\section*{Boron from a capped glass film of finite thickness}

\subsection*{Premises and conventions}

I treat a borosilicate glass film between silicon and an undoped nitride cap. The coordinate $x$ is normal to the layers. The glass fills $-h<x<0$, the silicon fills $x>0$, and the cap touches the glass at $x=-h$. All concentrations are boron atoms per volume, and a positive flux runs towards larger $x$. My premises are these.

\begin{enumerate}
\item Boron moves by Fick's law with constant diffusivities $D_{\mathrm{ox}}$ in the glass and $D_{\mathrm{Si}}$ in the silicon. No boron is created or lost, and both faces of the glass stay in place.
\item At $t=0$ the glass holds the uniform concentration $C_0$ and the silicon holds no boron.
\item The cap neither transmits nor absorbs boron, so the outer face of the glass is sealed.
\item The two sides of the interface are in partition equilibrium at every $t>0$, with a constant $m>0$ defined as silicon concentration over glass concentration.
\item The silicon is a half-space, and the boron concentration vanishes far from the interface.
\end{enumerate}

Written as equations, the problem is
\begin{equation}
\frac{\partial C_{\mathrm{ox}}}{\partial t}=D_{\mathrm{ox}}\frac{\partial^2 C_{\mathrm{ox}}}{\partial x^2},\qquad
\frac{\partial C_{\mathrm{Si}}}{\partial t}=D_{\mathrm{Si}}\frac{\partial^2 C_{\mathrm{Si}}}{\partial x^2},
\end{equation}
with the sealed face
\begin{equation}
\left.\frac{\partial C_{\mathrm{ox}}}{\partial x}\right|_{x=-h}=0
\end{equation}
and the two interface conditions
\begin{equation}
C_{\mathrm{Si}}(0,t)=m\,C_{\mathrm{ox}}(0,t),\qquad
D_{\mathrm{Si}}\left.\frac{\partial C_{\mathrm{Si}}}{\partial x}\right|_{0}
=D_{\mathrm{ox}}\left.\frac{\partial C_{\mathrm{ox}}}{\partial x}\right|_{0}.
\end{equation}
The second of these says that the interface stores no boron: what leaves the glass enters the silicon.

I shall use the abbreviations
\begin{equation}
b=m\sqrt{\frac{D_{\mathrm{Si}}}{D_{\mathrm{ox}}}},\quad
r=\frac{1-b}{1+b},\quad
w=1-r=\frac{2b}{1+b},\quad
u=\frac{x}{2\sqrt{D_{\mathrm{Si}}t}},\quad
\eta=\frac{h}{\sqrt{D_{\mathrm{ox}}t}}.
\end{equation}
Since $b>0$, I have $|r|<1$. I read $r^0$ as 1, also when $b=1$ and $r=0$.

\subsection*{Transforming the time away}

I write $\hat C(x,s)=\int_0^\infty e^{-st}C(x,t)\,dt$ with $s>0$. Integration by parts turns $\partial C/\partial t$ into $s\hat C-C(x,0)$, so the diffusion equations become
\begin{equation}
D_{\mathrm{ox}}\hat C_{\mathrm{ox}}''=s\hat C_{\mathrm{ox}}-C_0,\qquad
D_{\mathrm{Si}}\hat C_{\mathrm{Si}}''=s\hat C_{\mathrm{Si}}.
\end{equation}
Let $q_1=\sqrt{s/D_{\mathrm{ox}}}$ and $q_2=\sqrt{s/D_{\mathrm{Si}}}$. In the glass, $C_0/s$ is a particular solution. The homogeneous part must have zero slope at $x=-h$, which selects the hyperbolic cosine centred there. In the silicon the growing exponential is excluded by the condition far from the interface. Hence
\begin{equation}
\hat C_{\mathrm{ox}}=\frac{C_0}{s}+A\cosh[q_1(x+h)],\qquad
\hat C_{\mathrm{Si}}=B\,e^{-q_2x}.
\end{equation}

With $z=q_1h$, the interface conditions read
\begin{equation}
B=m\left(\frac{C_0}{s}+A\cosh z\right),\qquad
-D_{\mathrm{Si}}q_2B=D_{\mathrm{ox}}q_1A\sinh z.
\end{equation}
Because $D_{\mathrm{Si}}q_2/(D_{\mathrm{ox}}q_1)=\sqrt{D_{\mathrm{Si}}/D_{\mathrm{ox}}}=b/m$, the flux condition gives $A=-(b/m)B/\sinh z$. I insert this in the partition condition and collect $B$:
\begin{equation}
B\,(1+b\coth z)=\frac{mC_0}{s},
\end{equation}
so that
\begin{equation}
B=\frac{mC_0}{s}\,\frac{\sinh z}{\sinh z+b\cosh z},\qquad
A=-\frac{bC_0}{s}\,\frac{1}{\sinh z+b\cosh z}.
\end{equation}

\subsection*{From the quotient to a series}

To reach transforms that I can invert, I write the hyperbolic functions as exponentials:
\begin{equation}
\sinh z=\tfrac12e^{z}(1-e^{-2z}),\qquad
\sinh z+b\cosh z=\tfrac12(1+b)e^{z}(1-re^{-2z}).
\end{equation}
The second identity follows because the coefficient of $e^z$ is $(1+b)/2$ and that of $e^{-z}$ is $-(1-b)/2$. Therefore
\begin{equation}
B=\frac{mC_0}{(1+b)s}\,\frac{1-y}{1-ry},\qquad y=e^{-2z}.
\end{equation}
Here $0<y<1$ and $|r|<1$, so the geometric series converges. I split off the leading 1 before expanding:
\begin{equation}
\frac{1-y}{1-ry}=1-\frac{(1-r)y}{1-ry}
=1-w\sum_{n=1}^{\infty}r^{n-1}y^n.
\end{equation}
The transform in silicon is then
\begin{equation}
\hat C_{\mathrm{Si}}=\frac{mC_0}{1+b}\left\{\frac{e^{-q_2x}}{s}
-w\sum_{n=1}^{\infty}r^{n-1}\frac{e^{-q_2x-2nq_1h}}{s}\right\}.
\end{equation}
Every exponent has the form $-k\sqrt s$, with
\begin{equation}
k_n=\frac{x}{\sqrt{D_{\mathrm{Si}}}}+\frac{2nh}{\sqrt{D_{\mathrm{ox}}}}.
\end{equation}

The inverse I need is
\begin{equation}
\int_0^\infty e^{-st}\,\mathrm{erfc}\!\left(\frac{k}{2\sqrt t}\right)dt=\frac{e^{-k\sqrt s}}{s},\qquad k\ge0.
\end{equation}
To justify it, I call the left side $L(k)$. For $k>0$, differentiation under the integral gives
\begin{equation}
L'(k)=-\int_0^\infty\frac{e^{-st-k^2/(4t)}}{\sqrt{\pi t}}\,dt=-\frac{e^{-k\sqrt s}}{\sqrt s},
\end{equation}
where the last step is the standard Gaussian integral obtained with $t=p^2$. Since $L(0)=1/s$, integration from 0 to $k$ gives the stated pair.

Inverting term by term, with $k_n/(2\sqrt t)=u+n\eta$, I obtain
\begin{equation}
C_{\mathrm{Si}}(x,t)=\frac{mC_0}{1+b}\left\{\mathrm{erfc}\!\left(\frac{x}{2\sqrt{D_{\mathrm{Si}}t}}\right)
-\frac{2b}{1+b}\sum_{n=1}^{\infty}r^{n-1}\,
\mathrm{erfc}\!\left(\frac{x}{2\sqrt{D_{\mathrm{Si}}t}}+\frac{nh}{\sqrt{D_{\mathrm{ox}}t}}\right)\right\}.
\end{equation}
The exchange of sum and integral is allowed: each complementary error function lies between 0 and 1, so the absolute values sum to at most $1/[s(1-|r|)]$ after integration.

I also want the glass profile, because with it I can check the result against every premise. From $A$,
\begin{equation}
A\cosh[q_1(x+h)]=-\frac{bC_0}{(1+b)s}\sum_{n=0}^{\infty}r^n
\left[e^{-q_1(2nh-x)}+e^{-q_1(2nh+2h+x)}\right].
\end{equation}
For $-h\le x\le0$ both distances in the exponents are non-negative, and the same transform pair gives
\begin{equation}
C_{\mathrm{ox}}=C_0-\frac{bC_0}{1+b}\sum_{n=0}^{\infty}r^n
\left[\mathrm{erfc}\!\left(\frac{2nh-x}{2\sqrt{D_{\mathrm{ox}}t}}\right)
+\mathrm{erfc}\!\left(\frac{2(n+1)h+x}{2\sqrt{D_{\mathrm{ox}}t}}\right)\right].
\end{equation}

\subsection*{Reading the terms as images}

The series has a reflection count that I can derive separately. Let a transformed disturbance $e^{-q_1x}$ in the glass meet the interface. It produces a reflected part $\rho e^{q_1x}$ and a transmitted part $\tau e^{-q_2x}$. Partition and flux continuity require
\begin{equation}
\tau=m(1+\rho),\qquad 1-\rho=\frac{b}{m}\tau=b(1+\rho).
\end{equation}
Thus $\rho=r$ and $\tau=2m/(1+b)$. At the sealed face the reflected amplitude equals the incident one, since their slopes must cancel.

The first contact of glass and silicon sends a deficit of amplitude $-bC_0/[(1+b)s]$ into the glass. It returns from the cap with the factor $e^{-2z}$ and enters the silicon with the factor $\tau$. The product is
\begin{equation}
-\frac{bC_0}{(1+b)s}\,\frac{2m}{1+b}\,e^{-2z}
=-\frac{mC_0}{(1+b)s}\,w\,e^{-2z},
\end{equation}
which is the $n=1$ term at $x=0$. Each further round trip supplies another factor $re^{-2z}$, and this reproduces the whole sum.

In silicon, term $n$ looks like an error-function profile whose origin lies at
\begin{equation}
x_n=-2nh\sqrt{D_{\mathrm{Si}}/D_{\mathrm{ox}}}.
\end{equation}
The stretch factor converts the path $2nh$ in glass to the silicon length with the same diffusion time. For $b<1$ all image terms subtract. For $b>1$ their signs alternate, starting with a subtraction. For $b=1$ one image remains.

\subsection*{Checking back into the premises}

Each error function solves the diffusion equation of its layer. On any time interval $0<t_1\le t\le t_2$, the derivatives of the $n$th term are bounded by a constant times $|r|^n$, because a polynomial times a Gaussian is bounded. I may therefore differentiate the sums term by term, and both sums solve their equations.

At the sealed face, $2nh-x$ and $2(n+1)h+x$ both equal $(2n+1)h$. Their derivatives with respect to $x$ have opposite signs, so the slopes cancel pair by pair.

At the interface I collect equal arguments in the glass series. The coefficient of $\mathrm{erfc}(n\eta)$ for $n\ge1$ is $r^n+r^{n-1}=2r^{n-1}/(1+b)$. Hence
\begin{equation}
C_{\mathrm{ox}}(0,t)=\frac{C_0}{1+b}\left\{1-w\sum_{n=1}^{\infty}r^{n-1}\mathrm{erfc}(n\eta)\right\}
=\frac{C_{\mathrm{Si}}(0,t)}{m}.
\end{equation}
For the flux I differentiate both series. On the silicon side,
\begin{equation}
-D_{\mathrm{Si}}\left.\frac{\partial C_{\mathrm{Si}}}{\partial x}\right|_0
=\frac{mC_0}{1+b}\sqrt{\frac{D_{\mathrm{Si}}}{\pi t}}
\left\{1-w\sum_{n=1}^{\infty}r^{n-1}e^{-n^2\eta^2}\right\}.
\end{equation}
On the glass side the coefficient of $e^{-n^2\eta^2}$ is $r^n-r^{n-1}=-wr^{n-1}$, so the braces agree. The prefactor there is $bC_0\sqrt{D_{\mathrm{ox}}/(\pi t)}/(1+b)$, and $b\sqrt{D_{\mathrm{ox}}}=m\sqrt{D_{\mathrm{Si}}}$ makes it equal too.

As $t\to0$ at a fixed point inside either layer, all arguments tend to infinity. The sums vanish by domination with $|r|^n$, leaving $C_0$ in the glass and zero in the silicon.

This is also the one solution in the class whose concentrations and slopes are square-integrable for $t>0$, whose initial values are attained in mean square, and for which the boundary term at infinity vanishes. Let $\delta$ be the difference of two such solutions and define
\begin{equation}
W=\frac m2\int_{-h}^0\delta_{\mathrm{ox}}^2\,dx+\frac12\int_0^\infty\delta_{\mathrm{Si}}^2\,dx.
\end{equation}
After integration by parts, the two interface terms cancel because $m\delta_{\mathrm{ox}}=\delta_{\mathrm{Si}}$ and the fluxes agree. What remains is
\begin{equation}
\frac{dW}{dt}=-mD_{\mathrm{ox}}\int_{-h}^0(\delta_{\mathrm{ox}}')^2dx
-D_{\mathrm{Si}}\int_0^\infty(\delta_{\mathrm{Si}}')^2dx\le0.
\end{equation}
Since $W$ starts at zero and cannot be negative, it stays zero, and the two solutions coincide.

\subsection*{Dose in the silicon}

I integrate the silicon profile over depth. For $a\ge0$, integration by parts gives
\begin{equation}
J(a)=\int_0^\infty\mathrm{erfc}(v+a)\,dv=\frac{e^{-a^2}}{\sqrt\pi}-a\,\mathrm{erfc}(a).
\end{equation}
With $dx=2\sqrt{D_{\mathrm{Si}}t}\,du$ and $m\sqrt{D_{\mathrm{Si}}}=b\sqrt{D_{\mathrm{ox}}}$, the dose $Q$ per area, divided by the initial film dose, is
\begin{equation}
f=\frac{Q}{C_0h}=\frac{w}{\eta}\left\{\frac1{\sqrt\pi}
-w\sum_{n=1}^{\infty}r^{n-1}J(n\eta)\right\}.
\end{equation}
The transferred fraction thus depends on two numbers, $b$ and $\eta$. The fraction left in the glass is $1-f$, since the outer face is sealed and the interface stores nothing.

\subsection*{Two limits and a stopping rule}

Let $G(u,\eta)$ be the brace in the silicon profile. For $\eta\to\infty$ at fixed $u$, the image sum is at most $\mathrm{erfc}(\eta)/(1-|r|)$ in magnitude and vanishes. This leaves the profile from a half-space of glass,
\begin{equation}
C_{\mathrm{Si}}\to\frac{mC_0}{1+b}\,\mathrm{erfc}(u).
\end{equation}

For $\eta\to0$ at fixed $u$, I use $w\sum_{n\ge1}r^{n-1}=1$ to write
\begin{equation}
G=w\sum_{n=1}^{\infty}r^{n-1}\left[\mathrm{erfc}(u)-\mathrm{erfc}(u+n\eta)\right].
\end{equation}
The bracket divided by $\eta$ is at most $2n/\sqrt\pi$ and tends to $2ne^{-u^2}/\sqrt\pi$. The bound is summable against $|r|^{n-1}$, so I may take the limit inside the sum. With $\sum_{n\ge1}nr^{n-1}=1/(1-r)^2=1/w^2$,
\begin{equation}
\frac G\eta\to\frac{2e^{-u^2}}{w\sqrt\pi}=\frac{1+b}{b\sqrt\pi}\,e^{-u^2}.
\end{equation}
Multiplication by $mC_0\eta/(1+b)$ gives the leading profile
\begin{equation}
C_{\mathrm{Si}}\sim\frac{C_0h}{\sqrt{\pi D_{\mathrm{Si}}t}}
\exp\!\left(-\frac{x^2}{4D_{\mathrm{Si}}t}\right).
\end{equation}
Its integral over the silicon is $C_0h$: in this limit the whole film dose has passed into the half-space, and $m$ has dropped out.

If I stop after $N$ images, the omitted part of $G$ obeys
\begin{equation}
|R_N|\le w\,\mathrm{erfc}[u+(N+1)\eta]\sum_{n=N+1}^{\infty}|r|^{n-1}
=\max(1,b)\,|r|^N\mathrm{erfc}[u+(N+1)\eta].
\end{equation}
The inequality holds because erfc decreases. The factor follows from $1-|r|=w$ for $b\le1$ and $1-|r|=2/(1+b)$ for $b\ge1$.

\subsection*{Numbers for a capped glass on silicon}

I take a model stack with a glass thickness of 20 nm, an initial boron concentration of 10²⁰ cm$^{-3}$ and a drive-in of 7200 s. The silicon has a uniform donor concentration $N_B$ of 10¹⁶ cm$^{-3}$. The transport parameters are assumed: $D_{\mathrm{Si}}$ is 2 × 10⁻¹⁴ cm$^2$/s, $D_{\mathrm{ox}}$ is 10⁻¹⁵ cm$^2$/s, and $m$ is 0.3. The results below belong to this model.

The diffusion lengths are $\sqrt{D_{\mathrm{ox}}t}$ = 26.8 nm in the glass and $\sqrt{D_{\mathrm{Si}}t}$ = 120 nm in the silicon. They give $\eta$ = 0.745, $b$ = 1.34 and $r$ = −0.146. Since $r$ is negative, the image terms alternate. I keep six images; the stopping rule bounds the omitted part of $G$ at the interface by 2.1 × 10⁻¹⁸.

At the interface $G$ is 0.671, so the silicon surface concentration is
\begin{equation}
C_{\mathrm{Si}}(0,t)=\frac{mC_0}{1+b}\,G(0,\eta),
\end{equation}
which evaluates to 8.60 × 10¹⁸ cm$^{-3}$. The half-space formula, which has no images, gives 1.28 × 10¹⁹ cm$^{-3}$.

The silicon has received the dose $Q$ = 1.37 × 10¹⁴ cm$^{-2}$, or 68.3 percent of the initial film dose. The half-space formula would assign it 86.7 percent, a larger share, because it lacks the deficit reflected from the cap.

The two predictions agree at short drive-in times and then separate: the half-space formula climbs past the whole film dose, while the finite film flattens and stays below it. The curves show the share of the initial film dose that has entered the silicon against the drive-in time $t$, with the glass thickness held at 20 nm, $D_{\mathrm{Si}}$ at 2 × 10⁻¹⁴ cm$^2$/s, $D_{\mathrm{ox}}$ at 10⁻¹⁵ cm$^2$/s and $m$ at 0.3.

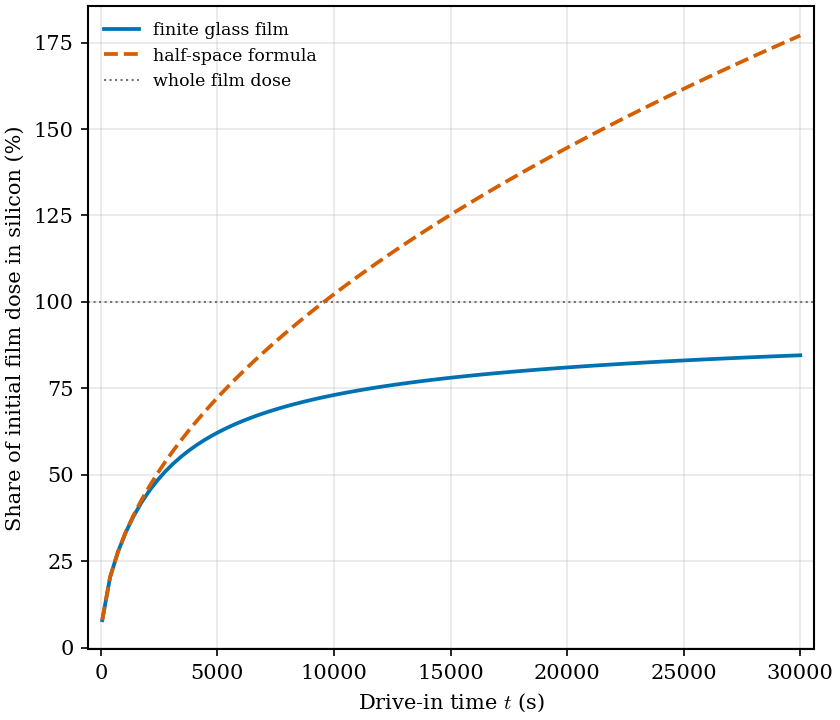

I define the junction depth $x_j$ by $C_{\mathrm{Si}}(x_j,t)=N_B$. To see that there is one such depth, I differentiate:
\begin{equation}
\frac{\partial G}{\partial u}=-\frac{2e^{-u^2}}{\sqrt\pi}
\left\{1-w\sum_{n=1}^{\infty}r^{n-1}e^{-2nu\eta-n^2\eta^2}\right\}.
\end{equation}
For $r<0$ the sum alternates with shrinking terms, so it lies between zero and its first term, which is at most $e^{-\eta^2}$. Here $we^{-\eta^2}$ is 0.657, below 1. The brace is positive and the profile falls steadily with depth. It starts above $N_B$ and tends to zero, hence it crosses $N_B$ once.

The root lies at $u_j$ = 2.37, which puts the junction at
\begin{equation}
x_j=2u_j\sqrt{D_{\mathrm{Si}}t},
\end{equation}
or 569 nm. With the half-space formula the same condition gives 570 nm. For this stack the finite glass thickness therefore lowers the surface concentration, the dose and the junction depth together.